# Margin notes on the overdamped paramagnon

**Conventions.** Electrons fill the band $\varepsilon_k=\hbar^2k^2/2m$ up to $E_F=k_BT_F$, with $v_F=\hbar k_F/m$. The density of states per volume, both spins together, is $N=mk_F/(\pi^2\hbar^2)$. A field $h\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, switched on slowly, lowers the energy of an up electron by $h$ and raises that of a down electron by $h$. The response is $M=n_\uparrow-n_\downarrow$, and $\chi=M/h$. The electrons repel each other through the contact energy density $Un_\uparrow n_\downarrow$ with $U>0$. Frequencies $\omega$ are angular and, unless stated otherwise, positive. Two ratios recur:

$$x=\frac{q}{2k_F},\qquad s=\frac{\omega}{v_Fq}.$$

Temperature is zero up to Problem 5 and finite from Problem 6 on.

## Note 1, at the line "$\chi=\chi_0/(1-I\chi_0)$"

**Problem 1.** Derive this line in the random-phase approximation (RPA), in which each electron responds as a free particle to the applied field plus the mean field of the others. Express $I$ through $U$. Which form of the result is best suited to an expansion?

**Solution.** An up electron feels the mean energy $Un_\downarrow=U(n-M)/2$, and a down electron feels $Un_\uparrow=U(n+M)/2$. To first order in $h$ the density $n$ stays uniform, because the two spin species respond with opposite signs. What remains is a shift $\mp UM/2$, which has the form of an additional field $UM/2$. Hence

$$M=\chi_0\,(h+IM),\qquad I=\frac U2,$$

and solving for $M/h$ gives the quoted line. Its reciprocal is

$$\frac1\chi=\frac1{\chi_0}-I .$$

The interaction now enters as a subtracted constant. All dependence on $q$ and $\omega$ sits in $1/\chi_0$, so one expansion of $1/\chi_0$ suffices.

For a uniform static field $\chi_0=N$, and $\chi=SN$ with the Stoner factor $S=1/(1-IN)$. The paramagnet is stable against uniform polarisation when $IN<1$. The notes below concern $S\gg1$.

## Note 2, at the line "$\chi_0/N=1-\tfrac13(q/2k_F)^2$"

**Problem 2.** Find the real part of $\chi_0(q,\omega)$ to second order in $x$ and $s$. Why must the integral be done before the expansion?

**Solution.** First-order perturbation theory, summed over two spins, gives

$$\chi_0=\frac2V\sum_{\mathbf k}\frac{f_k-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega-i0}.$$

In the term with $f_{\mathbf k+\mathbf q}$, rename $\mathbf k+\mathbf q\to-\mathbf k$. Both terms then carry $f_k$, and their denominators are $\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k\mp\hbar\omega$. With $\nu$ the cosine of the angle between $\mathbf k$ and $\mathbf q$,

$$\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k\mp\hbar\omega=\frac{\hbar^2q}{m}\left[k\nu+k_F(x\mp s)\right].$$

A finite frequency therefore merely shifts $x$ to $x\mp s$. The principal-value integral over $\nu$ is a logarithm. With $k=k_Fy$ the remaining integral is

$$G(a)=\int_0^1 y\,\ln\left|\frac{y+a}{y-a}\right|dy=a+\frac{1-a^2}{2}\ln\left|\frac{1+a}{1-a}\right| .$$

To check it, differentiate $\tfrac12(y^2-a^2)\ln|(y+a)/(y-a)|+ay$ with respect to $y$. This function is continuous at $y=|a|$ and vanishes at $y=0$. Collecting prefactors,

$$\frac{\mathrm{Re}\,\chi_0}{N}=\frac{G(x+s)+G(x-s)}{4x}.$$

For small $a$, $G(a)=2a-\tfrac23a^3+O(a^5)$. Since $(x+s)^3+(x-s)^3=2x^3+6xs^2$,

$$\frac{\mathrm{Re}\,\chi_0}{N}=1-\frac{x^2}{3}-s^2+\dots$$

where the dots are of fourth order in $x$ and $s$ together.

Had the logarithm been expanded in $a/y$ under the integral, the second term would have been $\tfrac23a^3\int_0^1dy/y^2$, which diverges. The expansion fails for $y<|a|$, that is, for electrons deep in the Fermi sea. The integrated form handles them correctly.

## Note 3, at the line "$+\,i\pi\omega/(2v_Fq)$"

**Problem 3.** Derive the imaginary part of $\chi_0$, and state for which frequencies it is linear in $\omega$.

**Solution.** From $1/(z-i0)=P(1/z)+i\pi\delta(z)$,

$$\mathrm{Im}\,\chi_0=2\pi\int\frac{d^3k}{(2\pi)^3}\,(f_k-f_{\mathbf k+\mathbf q})\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega).$$

Split $\mathbf k$ into a part along $\mathbf q$ and a part across it. The delta function fixes the part along $\mathbf q$ at

$$k_0=\frac{m\omega}{\hbar q}-\frac q2$$

and contributes a factor $m/(\hbar^2q)$. The part across $\mathbf q$ fills discs. The factor $f_k$ gives a disc of area $\pi(k_F^2-k_0^2)$, and $f_{\mathbf k+\mathbf q}$ gives one of area $\pi[k_F^2-(k_0+q)^2]$. The difference of the areas is

$$\pi\left[(k_0+q)^2-k_0^2\right]=\frac{2\pi m\omega}{\hbar}.$$

The Fermi wavenumber has cancelled. Therefore

$$\mathrm{Im}\,\chi_0=\frac{m^2\omega}{2\pi\hbar^3q}=N\,\frac{\pi\omega}{2v_Fq}=N\,\frac{\pi s}{2}.$$

Both discs must exist. For $\omega>0$ the stricter condition is $k_0+q<k_F$, which reads $s<1-x$. Inside this window the linear law holds at zero temperature without any expansion in $\omega$.

The factor $1/q$ has a simple origin. An electron absorbs at frequency $\omega$ if its velocity along $\mathbf q$ nearly matches $\omega/q$, and the share of directions that do so within a given frequency interval varies as $1/(v_Fq)$.

## Note 4, at the line "$\chi(q,\omega)=\chi(q)/(1-i\omega/\Gamma_q)$"

**Problem 4.** Combine the pieces. Show which terms may be dropped, and find $\chi(q)$, $\kappa$ and $\Gamma_q$.

**Solution.** Count orders with one small parameter $\delta$: let $1/S$, $x^2$ and $s$ each be of order $\delta$. Then $x^2/3$ and $\pi s/2$ are of order $\delta$, while $s^2$, $x^4$ and $sx^2$ are of order $\delta^2$. Inverting the results of Problems 2 and 3,

$$\frac N{\chi_0}=1+\frac{x^2}3-\frac{i\pi s}2+O(\delta^2).$$

Subtract $IN=1-1/S$:

$$\frac{N}{\chi(q,\omega)}=\frac1S+\frac{q^2}{12k_F^2}-\frac{i\pi\omega}{2v_Fq}.$$

The large constant has cancelled, so terms of order $\delta$ now lead. At $\omega=0$,

$$\chi(q)=\frac{12Nk_F^2}{\kappa^2+q^2},\qquad \kappa^2=\frac{12k_F^2}{S}.$$

Factoring $N/\chi(q)$ out of the full expression leaves $1-i\omega/\Gamma_q$ with

$$\Gamma_q=\frac{2v_Fq}{\pi}\,\frac{N}{\chi(q)}=\gamma\,q\,(\kappa^2+q^2),\qquad \gamma=\frac{v_F}{6\pi k_F^2}.$$

The counting is self-consistent. At $\omega=\Gamma_q$,

$$s=\frac{\kappa^2+q^2}{6\pi k_F^2},$$

which is of order $\delta$, as assumed, and lies inside the window $s<1-x$.

A different route expands the denominator $1-I\chi_0$ and replaces the numerator $\chi_0$ by $N$. It gives $\kappa^2=12k_F^2/(S\,IN)=12k_F^2/(S-1)$. The two values of $\kappa^2$ differ by a relative amount of order $1/S$, which is beyond the order kept here.

## Note 5, at the word "overdamped"

**Problem 5.** Find the absorption spectrum, its pole and its weight. How does the characteristic energy scale with $S$?

**Solution.** The imaginary part is

$$\mathrm{Im}\,\chi(q,\omega)=\chi(q)\,\frac{\omega\Gamma_q}{\omega^2+\Gamma_q^2}.$$

It has a maximum at $\omega=\Gamma_q$, of height $\chi(q)/2$. This maximum does not mark an oscillation. The pole of $\chi$ lies at $\omega=-i\Gamma_q$, on the imaginary axis, so a polarisation released from its field decays as $e^{-\Gamma_qt}$ without changing sign.

The weight obeys

$$\frac1\pi\int_{-\infty}^{\infty}\frac{\mathrm{Im}\,\chi(q,\omega)}{\omega}\,d\omega=\chi(q),$$

as the Kramers–Kronig relation requires. A second combination is free of $S$:

$$\chi(q)\,\Gamma_q=\frac2\pi\,Nv_Fq .$$

For $\Gamma_q\ll\omega\ll v_Fq$ the spectrum becomes $\chi(q)\Gamma_q/\omega$, so its tail does not depend on $S$. Near the instability the added absorption appears at low frequency.

For the energy scale there are two regimes. When $q\ll\kappa$,

$$\Gamma_q\simeq\frac{2v_F}{\pi S}\,q,$$

and the rate at fixed $q$ falls as $1/S$. When $q\gg\kappa$, $\Gamma_q\simeq\gamma q^3$, which does not depend on $S$. The crossover at $q=\kappa$ defines a spin-fluctuation temperature:

$$k_BT_{sf}=\hbar\Gamma_\kappa=2\hbar\gamma\kappa^3=\frac{16\sqrt3}{\pi}\,\frac{E_F}{S^{3/2}}.$$

The last step uses $\hbar v_Fk_F=2E_F$. One power of $S^{-1}$ comes from the reduced stiffness, and the extra $S^{-1/2}$ comes from the wavenumber $\kappa$ itself. Inserting $q=k_F$ into the linear law would give an energy proportional to $E_F/S$. For $S>12$, however, $k_F$ exceeds $\kappa$, and for $S\gg12$ it lies far outside the range $q\ll\kappa$ of that law.

## Note 6, at the words "above $T_c$"

**Problem 6.** Let $IN$ slightly exceed 1, so that the metal orders ferromagnetically at low temperature. Find $S(T)$ and $\kappa(T)$ within the RPA for $T_c<T\ll T_F$ at fixed electron density. Do the other coefficients change?

**Solution.** The free response is linear in the occupation, and a thermal occupation is an average of sharp ones:

$$f(\varepsilon)=\int_0^\infty dE\left(-\frac{\partial f}{\partial E}\right)\theta(E-\varepsilon).$$

So $\chi_0$ at temperature $T$ is the same average, over the Fermi level $E$, of its zero-temperature form. For the uniform static response this is the average of a density of states that varies as $\sqrt E$. Write $t=T/T_F$. The Sommerfeld expansion gives

$$\mu=E_F\left(1-\frac{\pi^2t^2}{12}\right),\qquad N_T=N\left(\sqrt{\frac{\mu}{E_F}}-\frac{\pi^2t^2}{24}\right)=N\left(1-\frac{\pi^2t^2}{12}\right)$$

to order $t^2$. Half of the reduction stems from the shift of $\mu$, and half from the curvature of the density of states.

The Stoner factor is now $S(T)=1/(1-IN_T)$. It diverges at $T_c$, where $IN_{T_c}=1$. Hence, to the same order,

$$\frac1{S(T)}=\frac{\pi^2}{12}\,\frac{T^2-T_c^2}{T_F^2},\qquad \kappa(T)=\pi k_F\,\frac{\sqrt{T^2-T_c^2}}{T_F}.$$

Here $t^2$ counts as order $\delta$. The thermal change of the $q^2$ coefficient is a factor $1+O(t^2)$ on a term of order $\delta$, and is dropped with the other terms of order $\delta^2$. The damping term is simpler still: by Problem 3, $\mathrm{Im}\,\chi_0=m^2\omega/(2\pi\hbar^3q)$ contains no Fermi level, so the average leaves it unchanged. The exceptions are slices near the band bottom that violate the window, and their weight is exponentially small in $T_F/T$.

Thus $\gamma$ keeps its value, and the temperature enters $\Gamma_q$ through $\kappa$. At $T_c$ itself $\kappa=0$ and $\Gamma_q=\gamma q^3$.

## Note 7, at the words "measured by inelastic neutron scattering"

**Problem 7.** A model of paramagnetic MnSi above $T_c$ has one isotropic parabolic band and a ferromagnetic instability at $q=0$. Its parameters are assumed: $E_F=$ 0.1 eV, $k_F=$ 0.6 Å⁻¹ and $T_c=$ 30 K. Neutrons probe it at $T=$ 60 K. Predict the line shape and the widths at $q=$ 0.05, 0.1 and 0.2 Å⁻¹, where $q$ is the distance from a reciprocal-lattice point. How are $\gamma$ and $\kappa$ recovered from the widths?

**Solution.** Assume purely magnetic scattering and perfect resolution, and divide out the magnetic form factor and the ratio of final to initial neutron wavenumber. The remaining intensity is proportional to the spin correlation function. The fluctuation–dissipation theorem links it to the absorption:

$$R(q,\omega)=\frac{\mathrm{Im}\,\chi(q,\omega)}{1-e^{-\hbar\omega/k_BT}},$$

with $\omega>0$ for energy lost by the neutron and $\omega<0$ for energy gained. When $\hbar|\omega|\ll k_BT$, the denominator is $\hbar\omega/k_BT$ and

$$R(q,\omega)\simeq\frac{k_BT}{\hbar}\,\chi(q)\,\frac{\Gamma_q}{\omega^2+\Gamma_q^2}.$$

The factor $\omega$ has cancelled. The intensity is a Lorentzian centred at zero energy transfer, with half-width $\hbar\Gamma_q$ at half height, although $\mathrm{Im}\,\chi$ peaks at $\hbar\omega=\hbar\Gamma_q$. Both shapes contain the same rate.

Now the numbers. The band gives $T_F=$ 1160 K, and Problem 6 gives $S=$ 606 and $\kappa=$ 0.0844 Å⁻¹. With $\hbar v_F=2E_F/k_F$,

$$\hbar\gamma=\frac{E_F}{3\pi k_F^3},$$

which equals 49.1 meV Å³. The rates and static susceptibilities follow from Problem 4:

| $q$ (Å⁻¹) | $\hbar\Gamma_q$ at $T$ (meV) | $\hbar\gamma q^3$, the width at $T_c$ (meV) | $\chi(q)/N$ at $T$ |
|---|---|---|---|
| 0.05 | 0.0236 | 0.00614 | 449 |
| 0.1 | 0.0841 | 0.0491 | 252 |
| 0.2 | 0.463 | 0.393 | 91.7 |

The smallest $q$ lies below $\kappa$, and there cooling to $T_c$ removes most of the width. The largest $q$ lies above $\kappa$, and there most of the width remains.

Where does the width pass from the linear to the cubic law? The plot shows $\hbar\Gamma_q$ against $q$ at $T=$ 60 K, together with the two limiting laws, for fixed $E_F=$ 0.1 eV, $k_F=$ 0.6 Å⁻¹ and $T_c=$ 30 K. The limiting laws cross at $q=\kappa$, where the full width is twice either of them, and it approaches the linear law well below $\kappa$ and the cubic law, which is the width at $T_c$, above it.

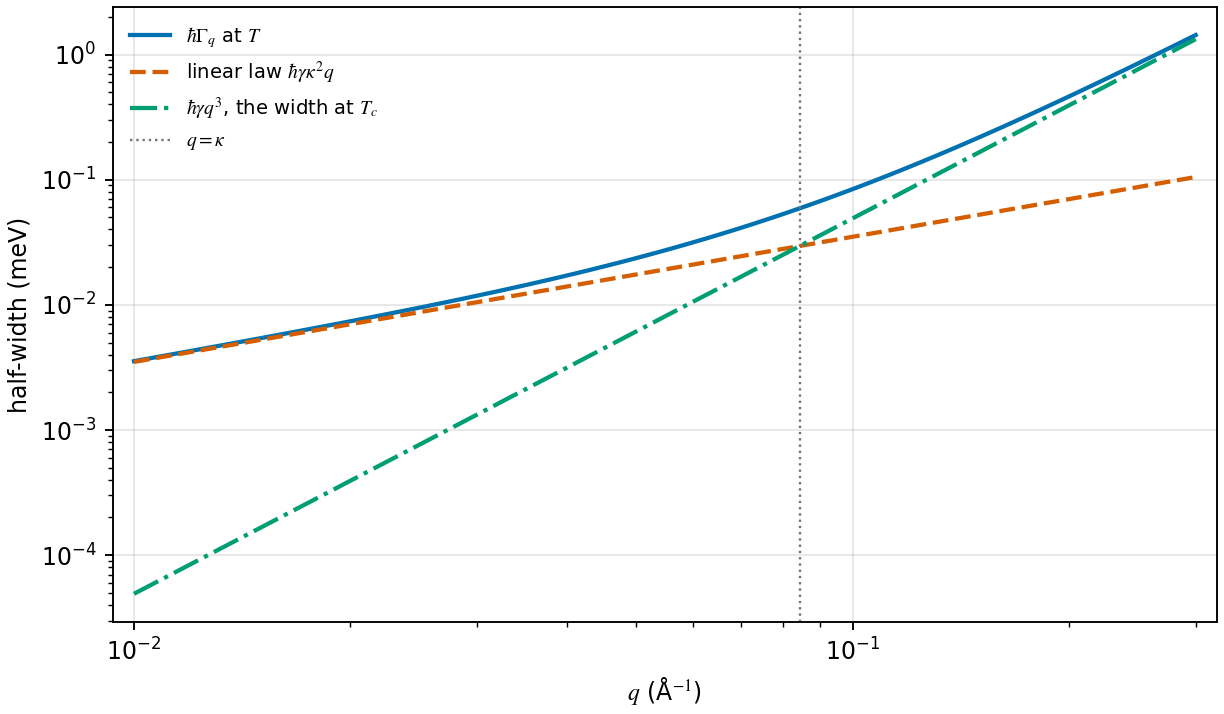

The thermal energy is $k_BT=$ 5.17 meV, more than ten times the largest width in the table. At $\hbar\omega=\hbar\Gamma_q$ for the largest $q$, the full thermal factor exceeds its classical form $k_BT/\hbar\omega$ by the ratio 1.05. The crossover scale of Problem 5 is $T_{sf}=$ 0.685 K at this measuring temperature.

To recover the parameters, divide each width by its wavenumber:

$$\frac{\hbar\Gamma_q}{q}=\hbar\gamma\kappa^2+\hbar\gamma q^2 .$$

Plotted against $q^2$ this is a straight line. Its slope is $\hbar\gamma$, and intercept over slope is $\kappa^2$. The intensity offers a separate check. Integrated over $\omega$, the Lorentzian gives $\pi k_BT\chi(q)/\hbar$, so the inverse integrated intensity is proportional to $\kappa^2+q^2$ as well. A width and an intensity taken at the same $q$ must therefore have a product proportional to $q$, since $\chi(q)\Gamma_q=2Nv_Fq/\pi$.

These results rest on the RPA, a single parabolic band, $q$ and $\kappa$ small against $k_F$, and $T\ll T_F$. The values in the table belong to the model with its assumed parameters.